\section*{Second-order correction to the Bohr--Sommerfeld rule}

The bound levels of a particle of mass $m$ in a smooth one-dimensional well $V(x)$ obey
\begin{equation}\label{eq:main}
\oint p\,dx-\frac{\hbar^2}{24}\,\frac{d}{dE}\oint\frac{V''}{p}\,dx
=2\pi\hbar\left(n+\tfrac12\right)+O(\hbar^4),
\qquad p=\sqrt{2m(E-V)},
\end{equation}
where $n=0,1,2,\dots$ and the integrals run over one period of the classical motion at energy $E$. Without the second term on the left this is the Bohr--Sommerfeld rule. We derive \eqref{eq:main} by counting the nodes of the wave function with a contour integral and expanding the integrand in powers of $\hbar$.

\subsection*{1. Premises and notation}

A prime denotes a derivative with respect to position; energy derivatives are written out. Energies are measured from the bottom of the well, and $\nu=n+\tfrac12$. The wave function $\psi$ is a bound solution of the Schr\"odinger equation
\begin{equation}\label{eq:schr}
\hbar^2\psi''+p^2\psi=0,\qquad p^2=2m\,[E-V(x)],
\end{equation}
on the real line or a half-line, and it vanishes at both ends. We make three assumptions.

\begin{enumerate}
\item \emph{Single well.} At the energies considered there are two turning points $a<b$, with $V<E$ between them and $V>E$ outside. Both are simple: $V'(a)\neq0$ and $V'(b)\neq0$.
\item \emph{Analyticity.} $V$ is analytic in a simply connected complex neighbourhood of the segment $[a,b]$. The solutions of the linear equation \eqref{eq:schr} are then analytic there too. In this neighbourhood we take a closed counterclockwise contour $C$ that surrounds the segment and has no zeros of $\psi$ or of $E-V$ on it or inside it, other than those on the segment.
\item \emph{Semiclassical expansion.} On $C$, the function $\hbar\psi'/\psi$ has a uniform asymptotic expansion in powers of $\hbar$, which may be differentiated term by term. The limit meant is $\hbar\to0$ at fixed $E$ and fixed $C$, so that $n$ grows as $\hbar$ decreases.
\end{enumerate}

These premises are the range of validity of \eqref{eq:main}, and the symbol $O(\hbar^4)$ refers to the limit in premise 3.

\subsection*{2. Counting the nodes}

By Sturm's oscillation theorem, the eigenfunction of level $n$, counted from $n=0$, has $n$ interior nodes. Each is a simple zero, because $\psi=\psi'=0$ at one point would make the solution of \eqref{eq:schr} vanish identically.

The nodes lie between the turning points. To see this, suppose that $\psi(x_0)=0$ at some interior point $x_0\ge b$. Multiply \eqref{eq:schr} by $\psi$, chosen real, and integrate by parts from $x_0$ to the right end of the domain. The boundary terms vanish, leaving
\begin{equation}
\int_{x_0}^{\infty}\left[\hbar^2\psi'^2+2m(V-E)\,\psi^2\right]dx=0 .
\end{equation}
Since $V>E$ for $x>b$, this is impossible for a nonzero $\psi$. The same argument applies to the left of $a$.

Now define the complex momentum function
\begin{equation}\label{eq:Pdef}
P(x)=\frac{\hbar}{i}\,\frac{\psi'(x)}{\psi(x)} .
\end{equation}
At each node $\psi'/\psi$ has a simple pole of residue 1, and by premise 2 it has no other singularity inside $C$. The residue theorem gives
\begin{equation}\label{eq:count}
\oint_C P\,dx=\frac{\hbar}{i}\,2\pi i\,n=2\pi\hbar\,n .
\end{equation}
No expansion in $\hbar$ has been used up to this point.

\subsection*{3. Expanding the momentum function}

Differentiating \eqref{eq:Pdef} gives $\hbar^2\psi''/\psi=-P^2-(\hbar/i)P'$. The Schr\"odinger equation therefore becomes the Riccati equation
\begin{equation}\label{eq:riccati}
P^2+\frac{\hbar}{i}\,P'=p^2 .
\end{equation}
Following premise 3, we write on $C$
\begin{equation}\label{eq:series}
P=P_0+\frac{\hbar}{i}P_1+\left(\frac{\hbar}{i}\right)^{2}P_2+\left(\frac{\hbar}{i}\right)^{3}P_3+O(\hbar^4).
\end{equation}
Inserting this in \eqref{eq:riccati} and comparing powers of $\hbar/i$ gives
\begin{equation}
\begin{aligned}
P_0^2&=p^2, & 2P_0P_1+P_0'&=0,\\
2P_0P_2+P_1^2+P_1'&=0, & 2P_0P_3+2P_1P_2+P_2'&=0 .
\end{aligned}
\end{equation}
Each equation determines one new function from the earlier ones. Solving them in turn,
\begin{equation}\label{eq:terms}
P_0=p,\qquad P_1=-\frac{p'}{2p},\qquad
P_2=\frac{p''}{4p^2}-\frac{3p'^2}{8p^3},\qquad
P_3=-\frac12\left(\frac{P_2}{p}\right)' .
\end{equation}
All four are finite on $C$, since the contour avoids the turning points.

The branch of $p$ remains to be fixed. By premises 1 and 2, $p^2=(x-a)(b-x)\,g(x)$, where $g$ is analytic and nonzero inside and on $C$, and positive on the segment. We cut the plane along $[a,b]$ and set
\begin{equation}
p=i\sqrt{g(x)}\,\sqrt{(x-a)(x-b)},
\end{equation}
with both roots positive for real $x>b$. One circuit of $C$ changes the sign of both $\sqrt{x-a}$ and $\sqrt{x-b}$, so $p$ is single-valued on $C$. On the real axis $p=+i|p|$ to the right of $b$ and $p=-i|p|$ to the left of $a$. Because $\psi'/\psi=ip/\hbar$ at leading order, this is the branch for which $\psi$ decays away from the well on both sides, as a bound state requires.

On the lower edge of the cut $p=+|p|$, and on the upper edge $p=-|p|$. Shrink $C$ onto the cut: it runs from $a$ to $b$ along the lower edge and returns along the upper edge. For any function $f$ analytic inside and on $C$, the two edges contribute equally:
\begin{equation}\label{eq:shrink}
\oint_C f\,p^{\pm1}\,dx=2\int_a^b f\,|p|^{\pm1}\,dx .
\end{equation}
The small circles of radius $\rho$ around the turning points drop out, because their contributions are $O(\rho^{1/2})$. The right side of \eqref{eq:shrink} is the integral over one classical period, which is the meaning of $\oint$ in \eqref{eq:main}.

\subsection*{4. The contour integrals, order by order}

\paragraph{Order zero.} By \eqref{eq:shrink}, the integral of $P_0$ is the classical action $J$. Since $\partial p/\partial E=m/p$, its energy derivative is the period $T$:
\begin{equation}\label{eq:JT}
J(E)=2\int_a^b|p|\,dx,\qquad
T(E)=\frac{dJ}{dE}=2\int_a^b\frac{m}{|p|}\,dx .
\end{equation}

\paragraph{Order one.} Write $P_1=-\tfrac14\,(p^2)'/p^2$. The analytic function $p^2$ has two simple zeros inside $C$, so the residue theorem gives
\begin{equation}\label{eq:first}
\frac{\hbar}{i}\oint_C P_1\,dx=\frac{\hbar}{i}\left(-\frac14\right)(2\pi i)(2)=-\pi\hbar .
\end{equation}
Moved to the right side of \eqref{eq:count}, this term turns $n$ into $n+\tfrac12$. Each turning point supplies one quarter.

\paragraph{Order two.} The derivative of a function that is single-valued on $C$ integrates to zero around $C$. We use this fact twice. First, split a derivative off $P_2$ and insert $p'=-mV'/p$:
\begin{equation}
P_2=\left(\frac{p'}{4p^2}\right)'+\frac{p'^2}{8p^3}
=\left(\frac{p'}{4p^2}\right)'+\frac{m^2V'^2}{8p^5}.
\end{equation}
Second, use $(p^{-3})'=\frac{3m}{p^5}\,V'$ to rewrite the last term:
\begin{equation}
\frac{m^2V'^2}{8p^5}=\frac{m}{24}\,V'\,(p^{-3})'
=\frac{m}{24}\left(\frac{V'}{p^3}\right)'-\frac{m}{24}\,\frac{V''}{p^3}.
\end{equation}
At fixed $x$ we have $\partial(p^{-1})/\partial E=-m/p^3$, and $V''$ does not depend on $E$. Combining these relations with $p'/(4p^2)=-mV'/(4p^3)$ gives
\begin{equation}\label{eq:P2}
P_2=\frac1{24}\,\frac{\partial}{\partial E}\left(\frac{V''}{p}\right)-\frac{5m}{24}\left(\frac{V'}{p^3}\right)' .
\end{equation}
The last term integrates to zero. A small change of $E$ leaves the turning points inside the fixed contour, so the energy derivative can be taken outside the contour integral. The remaining integrand has the form required by \eqref{eq:shrink}, and we may shrink the contour. With $(\hbar/i)^2=-\hbar^2$,
\begin{equation}\label{eq:second}
\left(\frac{\hbar}{i}\right)^{2}\oint_C P_2\,dx=-\frac{\hbar^2}{24}\,\frac{dK}{dE},
\qquad K(E)=2\int_a^b\frac{V''}{|p|}\,dx .
\end{equation}
The real integral $K$ converges, because its integrand grows no faster than an inverse square root at the turning points. It is to be evaluated first and differentiated afterwards. As $dt=m\,dx/|p|$ along the orbit, $K=T\langle V''\rangle/m$, where the brackets denote the time average over one period.

\paragraph{Order three.} By \eqref{eq:terms}, $P_3$ is the derivative of a function that is single-valued on $C$. Its integral vanishes, and the remainder is of order $\hbar^4$.

\subsection*{5. The corrected rule and the level shift}

Insert \eqref{eq:series} in \eqref{eq:count} and use \eqref{eq:JT}, \eqref{eq:first} and \eqref{eq:second}. The result is
\begin{equation}\label{eq:rule}
J(E)-\frac{\hbar^2}{24}\,\frac{dK}{dE}=2\pi\hbar\,\nu+O(\hbar^4),
\end{equation}
which is \eqref{eq:main}.

To obtain the energies, let $E_n^{(0)}$ solve the uncorrected rule $J=2\pi\hbar\nu$. There is at most one such solution, because $dJ/dE=T>0$. Expand \eqref{eq:rule} about $E_n^{(0)}$. The action changes by $T$ times the displacement of the level, which must therefore be of order $\hbar^2$. The square of the displacement, and its effect on the correction term, are then of order $\hbar^4$. Hence
\begin{equation}\label{eq:shift}
E_n=E_n^{(0)}+\delta E_n+O(\hbar^4),\qquad
\delta E_n=\frac{\hbar^2}{24\,T}\,\frac{dK}{dE}\bigg|_{E=E_n^{(0)}} .
\end{equation}
A level is raised where $K$ increases with energy and lowered where it decreases.

\subsection*{6. Wells with no second-order correction}

\paragraph{Harmonic well.} For $V=\tfrac12m\omega^2x^2$ the curvature is $m\omega^2$ and the period is $2\pi/\omega$. Thus $K=2\pi\omega$ does not depend on $E$, and the correction vanishes. With $J=2\pi E/\omega$ the rule gives $E_n=\hbar\omega\nu$.

\paragraph{Morse well.} Let $V=D(1-y)^2$ with $y=e^{-\beta x}$, where $D$ and $\beta$ are positive. Define $\omega=\beta\sqrt{2D/m}$ and $\varepsilon=E/D$, with $0<\varepsilon<1$. The turning points are at $y=1\pm\sqrt\varepsilon$, so we parametrise the passage between them by an angle $0\le\theta\le\pi$:
\begin{equation}\label{eq:theta}
y=1+\sqrt\varepsilon\cos\theta,\qquad
|p|=\sqrt{2mD\varepsilon}\,\sin\theta,\qquad
\frac{|dy|}{|p|}=\frac{d\theta}{\sqrt{2mD}} .
\end{equation}
The derivatives of the potential are $V'=2D\beta(y-y^2)$ and $V''=2D\beta^2y-2\beta V'$. The part proportional to $V'$ contributes nothing to $K$, since $V'/p=-p'/m$ is a derivative. With $|dx|=|dy|/(\beta y)$ the other part gives
\begin{equation}
K=4D\beta\int_0^\pi\frac{d\theta}{\sqrt{2mD}}=2\pi\omega .
\end{equation}
Again $K$ is constant and the correction vanishes. The same substitution gives the period,
\begin{equation}
T=\frac{2}{\omega}\int_0^\pi\frac{d\theta}{1+\sqrt\varepsilon\cos\theta}=\frac{2\pi}{\omega\sqrt{1-\varepsilon}} .
\end{equation}
Integrating over energy from the bottom of the well yields $J=(4\pi D/\omega)(1-\sqrt{1-\varepsilon})$. The levels are therefore $E_n=\hbar\omega\nu-(\hbar\omega\nu)^2/(4D)$, for $\hbar\omega\nu<2D$, with or without the second-order term.

\subsection*{7. Power-law wells}

Take $V=Ax^k$ with $A>0$ and an even integer $k\ge4$, so that premises 1 and 2 hold. The turning points are $\pm x_t$, where $x_t=(E/A)^{1/k}$. The substitution $u=(x/x_t)^k$ turns both integrals into Euler beta functions:
\begin{equation}
J=\frac4k\sqrt{2mE}\;x_t\,B\!\left(\frac1k,\frac32\right),\qquad
K=\frac{4(k-1)}{x_t}\sqrt{\frac{E}{2m}}\;B\!\left(1-\frac1k,\frac12\right).
\end{equation}
Thus $J\propto E^{1/2+1/k}$ and $K\propto E^{1/2-1/k}$, and their derivatives are
\begin{equation}
T=\frac{k+2}{2k}\,\frac JE,\qquad \frac{dK}{dE}=\frac{k-2}{2k}\,\frac KE .
\end{equation}
Write the beta functions in terms of gamma functions, and use $\Gamma(z+1)=z\Gamma(z)$ and the reflection formula $\Gamma(z)\Gamma(1-z)=\pi/\sin\pi z$. Their product becomes $2\pi k^2\cot(\pi/k)/(k^2-4)$, so that
\begin{equation}
J\,\frac{dK}{dE}=\frac{16\pi(k-1)}{k+2}\,\cot\frac\pi k ,
\end{equation}
independently of $E$, $A$ and $m$. Inserting this in \eqref{eq:shift}, with $J=2\pi\hbar\nu$, gives
\begin{equation}\label{eq:power}
\frac{\delta E_n}{E_n^{(0)}}=\frac{k(k-1)\cot(\pi/k)}{3\pi(k+2)^2}\;\frac{1}{\left(n+\frac12\right)^2}.
\end{equation}
The shift is positive and of relative order $n^{-2}$ at large $n$. For the quartic well the relative shift is $1/(9\pi\nu^2)$.

\subsection*{8. Illustration: a Lennard-Jones model of triplet Na$_2$}

We model the triplet state of Na$_2$ by two atoms with zero rotational angular momentum, interacting through
\begin{equation}
V(r)=D\left[1-\left(\frac{r_e}{r}\right)^{6}\right]^2 .
\end{equation}
This is the Lennard-Jones potential with its zero of energy at the minimum $r=r_e$. The radial wave function multiplied by $r$ obeys \eqref{eq:schr} on $r>0$, with $m$ the reduced mass. The potential is analytic away from $r=0$, and for $0<\varepsilon=E/D<1$ it has two simple turning points.

\paragraph{Reduction of the integrals.} With $y=(r_e/r)^6$ the potential is again $D(1-y)^2$, so \eqref{eq:theta} applies. The length element and the curvature are now
\begin{equation}
|dr|=\frac{r_e}{6}\,y^{-7/6}\,|dy|,\qquad
V''=\frac{D}{r_e^2}\left(156\,y^{7/3}-84\,y^{4/3}\right).
\end{equation}
We introduce the dimensionless parameter $\gamma=r_e\sqrt{2mD}/\hbar$ and two families of angular averages,
\begin{equation}\label{eq:MN}
\begin{aligned}
M_\sigma(\varepsilon)&=\frac1\pi\int_0^\pi y^\sigma\,d\theta
={}_2F_1\!\left(-\frac\sigma2,\frac{1-\sigma}{2};1;\varepsilon\right),\\
N_\sigma(\varepsilon)&=\frac2\pi\int_0^\pi y^\sigma\sin^2\theta\,d\theta
={}_2F_1\!\left(-\frac\sigma2,\frac{1-\sigma}{2};2;\varepsilon\right).
\end{aligned}
\end{equation}
The hypergeometric forms follow by expanding $y^\sigma$ with the binomial series, which converges for $\varepsilon<1$, and integrating term by term. The three classical integrals become
\begin{equation}
J=\frac{\pi\hbar\gamma}{6}\,\varepsilon N_{-7/6},\qquad
T=\frac{\pi\hbar\gamma}{6D}\,M_{-7/6},\qquad
K=\frac{\pi D}{\hbar\gamma}\left(52\,M_{7/6}-28\,M_{1/6}\right).
\end{equation}
The limits in \eqref{eq:MN} do not depend on energy, so we can differentiate under the integral sign. One integration by parts in $\theta$ then gives
\begin{equation}
\frac{dM_\sigma}{d\varepsilon}
=\frac{\sigma}{2\pi\sqrt\varepsilon}\int_0^\pi y^{\sigma-1}\cos\theta\,d\theta
=\frac{\sigma(\sigma-1)}{4}\,N_{\sigma-2}.
\end{equation}
Applied to $K$, this yields
\begin{equation}
\frac{dK}{dE}=\frac{7\pi}{36\,\hbar\gamma}\left(13\,N_{-5/6}+5\,N_{-11/6}\right).
\end{equation}
The uncorrected level $E_n^{(0)}=D\varepsilon_n$ and its shift \eqref{eq:shift} are therefore determined by
\begin{equation}\label{eq:LJ}
\frac{\gamma}{12}\,\varepsilon_nN_{-7/6}(\varepsilon_n)=n+\frac12,\qquad
\delta E_n=\frac{7D}{144\,\gamma^2}\;
\frac{13\,N_{-5/6}(\varepsilon_n)+5\,N_{-11/6}(\varepsilon_n)}{M_{-7/6}(\varepsilon_n)} .
\end{equation}
The integrands in \eqref{eq:MN} are positive, so the correction raises every level of this well. As $\varepsilon\to0$ all the averages tend to 1, and the shift tends to
\begin{equation}\label{eq:bottom}
\delta E_{\mathrm{bottom}}=\frac{7D}{8\gamma^2}=\frac{7\hbar^2}{16\,m\,r_e^2}.
\end{equation}

\paragraph{Parameters.} We take an atomic mass of 22.99 amu, so that $m$ is half of this. The depth $D/hc$ = 170 cm$^{-1}$ and the distance $r_e$ = 5 \AA{} are assumed round parameters, and the results below belong to this model well. They give $\gamma$ = 53.83, and the limiting shift \eqref{eq:bottom}, divided by $hc$, is 0.0513 cm$^{-1}$.

\paragraph{Reference levels.} For comparison we solve \eqref{eq:schr} without expanding in $\hbar$. In the variable $\xi=r/r_e$ the Hamiltonian is $H/D=-\gamma^{-2}\,d^2/d\xi^2+(1-\xi^{-6})^2$. We represent it in a basis of sinc functions centred on points $\xi_j$ with spacing $\Delta$, taking the potential to be diagonal:
\begin{equation}
\frac{H_{jj}}{D}=\frac{\pi^2}{3\gamma^2\Delta^2}+\left(1-\xi_j^{-6}\right)^2,\qquad
\frac{H_{jl}}{D}=\frac{2\,(-1)^{j+l}}{\gamma^2\Delta^2\,(j-l)^2}\quad(j\neq l).
\end{equation}
The eigenvalues $E_n^{\mathrm{num}}$ are obtained with $\Delta$ = 0.02 on a grid from 0.7 to 3.08. A finer and wider grid, with $\Delta$ = 0.016 from 0.68 to 3.224, changes each tabulated level by less than $10^{-7}$ cm$^{-1}$.

\paragraph{Results.} The table lists energies divided by $hc$, in cm$^{-1}$. The second and third columns come from \eqref{eq:LJ}. The fourth is the amount by which the uncorrected rule falls short of the reference level, and the last is the ratio of the fourth column to the third.

\begin{center}
\begin{tabular}{crrrr}
\hline
$n$ & $E_n^{(0)}$ & $\delta E_n$ & $E_n^{\mathrm{num}}-E_n^{(0)}$ & ratio\\
\hline
0 & 18.286 & 0.049520 & 0.049509 & 0.9998\\
2 & 78.843 & 0.042003 & 0.041992 & 0.9997\\
4 & 121.196 & 0.034055 & 0.034042 & 0.9996\\
6 & 148.159 & 0.025755 & 0.025741 & 0.9994\\
8 & 162.881 & 0.017285 & 0.017266 & 0.9989\\
\hline
\end{tabular}
\end{center}

The shift of the ground level lies below the limiting value \eqref{eq:bottom}, and the shift decreases from row to row. The uncorrected Bohr--Sommerfeld rule places each of these five levels too low, and adding the second-order term reduces the error of each by a factor of more than one hundred.

The uncorrected energy $E_n^{(0)}$ is treated as a continuous variable in the figure, which shows the shift \eqref{eq:LJ} for the fixed well with $D/hc$ = 170 cm$^{-1}$ and $\gamma$ = 53.83. The curve starts from the limiting value \eqref{eq:bottom} and falls ever more steeply as the energy approaches $D$. The points are the five tabulated differences $E_n^{\mathrm{num}}-E_n^{(0)}$, and they lie on the curve even near the top of the well.

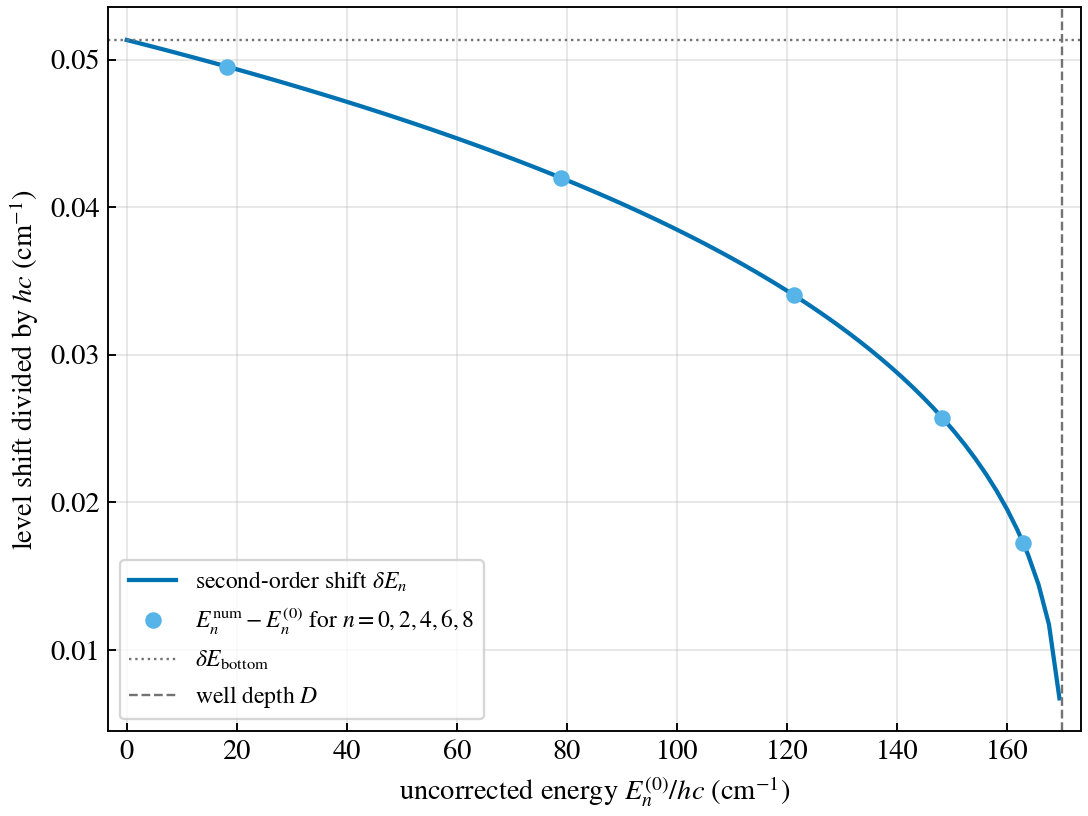

